# Appendix: Response of the trigonal singlet in a $C_{60}^{+}$ model

## Question

A model $C_{60}^{+}$ ion carries one hole in its fivefold $h_u$ orbital. The hole couples linearly to one $h_g$ mode and one $g_g$ mode, and ten equivalent $D_{3d}$ distortions are the lowest minima. At the reference point the $h_g$ coupling alone acts and the vibronic ground state is a singlet $A$.

What happens to the gap $\Delta=E_A-E_H$ when

1. the $h_g$ coupling is weakened,
2. $g_g$ coupling is added,
3. all $^{12}$C atoms are replaced by $^{13}$C, or
4. the $h_g$ coupling constants are altered so that six $D_{5d}$ wells become the lowest?

A negative $\Delta$ means that $A$ lies below $H$.

## The rule for ten wells

Each well belongs to one threefold axis. An axis has 3 neighbours, with $|\cos\theta|=\sqrt5/3$, and 6 other partners, with $|\cos\theta|=1/3$. The neighbour relation is a Petersen graph. Its adjacency matrix has the eigenvalues 3 ($A$), 1 ($H$, fivefold) and $-2$ ($G$, fourfold). The matrix linking the other partners has the eigenvalues 6, $-2$ and 1 on the same spaces.

The electronic state $u_i$ of a well is the one totally symmetric state that $H$ contains under the symmetry group of that well. Its overlap with another well's state is $P_2(\cos\theta)$, which is $+1/3$ for neighbours and $-1/3$ for the others. Between symmetrically orthonormalised well states, let the matrix element be $-t_1$ for neighbours and $+t_2$ for the others. Relative to the mean level,

$$E_A=-3t_1+6t_2,\quad E_H=-t_1-2t_2,\quad E_G=2t_1+t_2,$$

$$\Delta=2(4t_2-t_1).$$

For positive $t_1$ and $t_2$, $E_G-E_H=3(t_1+t_2)>0$, so $G$ is not the lowest level. The singlet is lowest when $t_1>4t_2$.

## How the couplings enter

Both modes have the quantum $\hbar\omega$ and dimensionless coordinates $q$, with oscillator energy $\hbar\omega(p^2+q^2)/2$. The coupling $V(q)$ is linear in $q$. Well $i$ is described by $u_i$ times the oscillator ground state displaced to the minimum $d_i$. The calculation is restricted to these ten states.

The part of $d_i$ of type $\Gamma=h,g$ gives the relaxation energy $E_\Gamma=\hbar\omega|d_\Gamma|^2/2=\hbar\omega S_\Gamma$. Let $c_\Gamma$ be the cosine between the type-$\Gamma$ displacements of two wells. The ten displacements of one type span that representation, so their normalised Gram matrix is proportional to the projector onto it:

| Pair | $c_h$ | $c_g$ |
|---|---|---|
| neighbours | $1/3$ | $-2/3$ |
| others | $-1/3$ | $1/6$ |

The oscillator overlap is $F=\exp[-\sum_\Gamma S_\Gamma(1-c_\Gamma)]$, hence

$$F_1=e^{-2S_h/3-5S_g/3},\qquad F_2=e^{-4S_h/3-5S_g/6}.$$

With $E=E_h+E_g$, equilibrium and symmetry give $V(d_i)u_i=-2E\,u_i$. Between two displaced oscillator states, $q$ contributes the factor $(d_i+d_j)/2$, and the oscillator energy above its zero point contributes $\sum_\Gamma E_\Gamma c_\Gamma$. For an electronic overlap $s$, the Hamiltonian element is therefore $sF(\sum_\Gamma E_\Gamma c_\Gamma-2E)$. Measured from the energy $-E$ of a single well state, it becomes $-sF\sum_\Gamma E_\Gamma(1-c_\Gamma)$. The bare elements are thus $-a_1$ and $+a_2$, with

$$a_1=\frac{F_1}{9}(2E_h+5E_g),\qquad a_2=\frac{F_2}{18}(8E_h+5E_g).$$

Because the wells overlap, the levels are

$$E_A=\frac{-3a_1+6a_2}{1+F_1-2F_2},\quad E_H=\frac{-a_1-2a_2}{1+F_1/3+2F_2/3},$$

$$E_G=\frac{2a_1+a_2}{1-2F_1/3-F_2/3}.$$

Setting the denominators to 1 gives the estimate $\Delta\approx2(4a_2-a_1)$, which serves for the reasoning below.

## Predictions by reasoning

The reference has the assumed values $\hbar\omega=$ 100 meV and $S_h=$ 5, with $S_g=0$.

**1. Weaker $h_g$ coupling.** For $S_g=0$, $a_1/a_2=\tfrac12e^{2S_h/3}$. Neighbouring wells are closer together in $h_g$ space, so strong coupling suppresses $a_2$ more than $a_1$. Weakening the coupling lowers $a_1/a_2$, and the estimated $\Delta$ is positive when this ratio is below 4. The estimate changes sign at $S_h=\tfrac32\ln8=$ 3.12. A reduction to $S_h=$ 2 should therefore make $\Delta$ positive.

**2. Added $g_g$ coupling.** In $g_g$ space the neighbours are the more distant wells: their exponent contains $5S_g/3$, against $5S_g/6$ for the others. The initial logarithmic slope of $a_1/a_2$ with $S_g$ is $15/(8S_h)-5/6$. This is negative for $S_h>9/4$, and its positive part shrinks as $S_g$ grows. Added $g_g$ coupling thus works against the singlet. Both overlaps also fall, so the new gap at $S_g=$ 3 should have the opposite sign and a smaller magnitude.

**3. Heavier carbon.** Forces and spring constants stay fixed, so $E_h$ is unchanged, while $\omega\propto M^{-1/2}$ and $S_h\propto M^{1/2}$. The ratio $a_1/a_2$ rises, which keeps $A$ lowest. The estimate is

$$\Delta\approx-\tfrac49E_hF_1(1-8F_1).$$

Its magnitude increases with $F_1$ for $F_1<1/16$. The reference has $F_1=$ 0.0357, below that bound, and the heavier mass lowers $F_1$. The singlet should stay lowest with a smaller gap.

**4. Pentagonal wells.** Any two of the six fivefold axes have $|\cos\theta|=1/\sqrt5$, so the electronic overlap is $-1/5$. The six displacements span $H$ and have the same cosine, $-1/5$. Each pair has the bare element $+b$, with $b=6E_hF_5/25$ and $F_5=e^{-6S_h/5}$. The levels are

$$E_A=\frac{5b}{1-F_5},\qquad E_H=-\frac{b}{1+F_5/5}.$$

For every $S_h>0$ the first is positive and the second negative. $H$ is lowest, with an estimated gap of $6b$.

## Calculation

The full level formulas include the overlap denominators. For $S_g=0$ they combine to

$$\Delta=-\frac{4E_hF_1}{9}\,\frac{1-8F_1-2F_1^2}{(1+F_1-2F_1^2)(1+F_1/3+2F_1^2/3)}.$$

The numerator vanishes at $F_1=(3\sqrt2-4)/2$, so the exchange of $H$ and $A$ occurs at

$$S_h^*=\tfrac32\ln(4+3\sqrt2),$$

which is 3.164. The ratio $t_1/t_2$ in the table follows from the full levels through

$$t_1=\frac{8E_G-3E_A-5E_H}{30},\qquad t_2=\frac{3E_A-5E_H+2E_G}{30}.$$

| Case | $S_h$ | $S_g$ | $t_1/t_2$ | Estimated $\Delta$ (meV) | Full $\Delta$ (meV) | Lowest |
|---|---|---|---|---|---|---|
| Reference | 5 | 0 | 12.4 | −5.67 | −5.40 | $A$ |
| 1. Weaker $h_g$ | 2 | 0 | 2.14 | 26.0 | 22.9 | $H$ |
| 2. Added $g_g$ | 5 | 3 | 2.09 | 0.122 | 0.122 | $H$ |
| 3. $^{13}$C | 5.20 | 0 | 14.2 | −5.19 | −4.98 | $A$ |
| 4. Six $D_{5d}$ wells | 5 | 0 | – | 1.78 | 1.79 | $H$ |

All four predicted signs are confirmed. In case 2 the order changes at $S_g=$ 2.08, where the $h_g$ coupling is still the stronger of the two. In case 3, with masses of 12 amu and 13.003 amu, the gap shrinks by 7.72 % although $t_1/t_2$ increases. The ratio $t_1/t_2$ fixes which level is lowest; the size of the gap also depends on the absolute tunnelling strength.

The full gap $\Delta$ of the ten-well model is plotted against $S_h$ for $S_g=0$, 1 and 3, with $\hbar\omega$ fixed at 100 meV. Without $g_g$ coupling it falls through zero at $S_h^*=$ 3.16, beyond which the singlet is lowest, and its magnitude shrinks again at strong coupling. With $S_g=1$ the crossing lies at larger $S_h$ and the negative gap is much smaller.

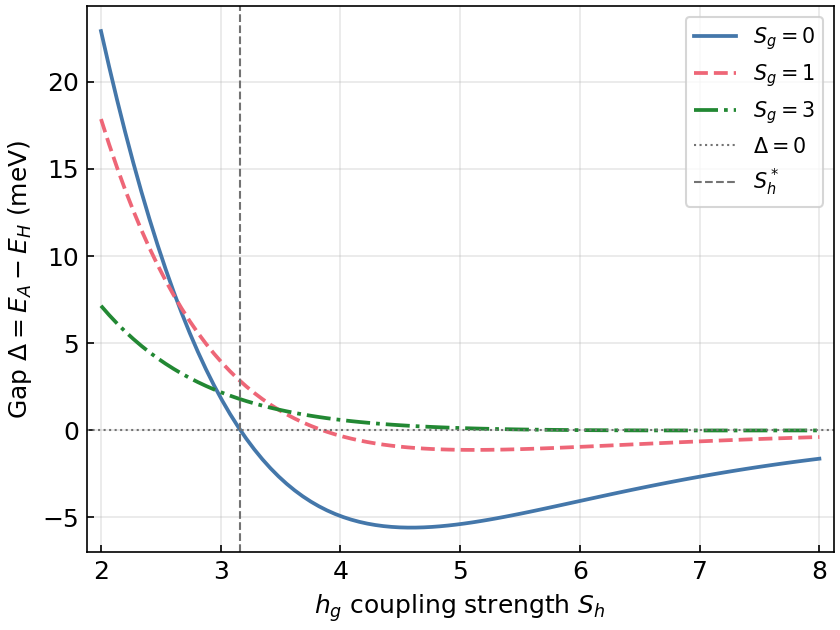

These energies belong to the model with its assumed parameters.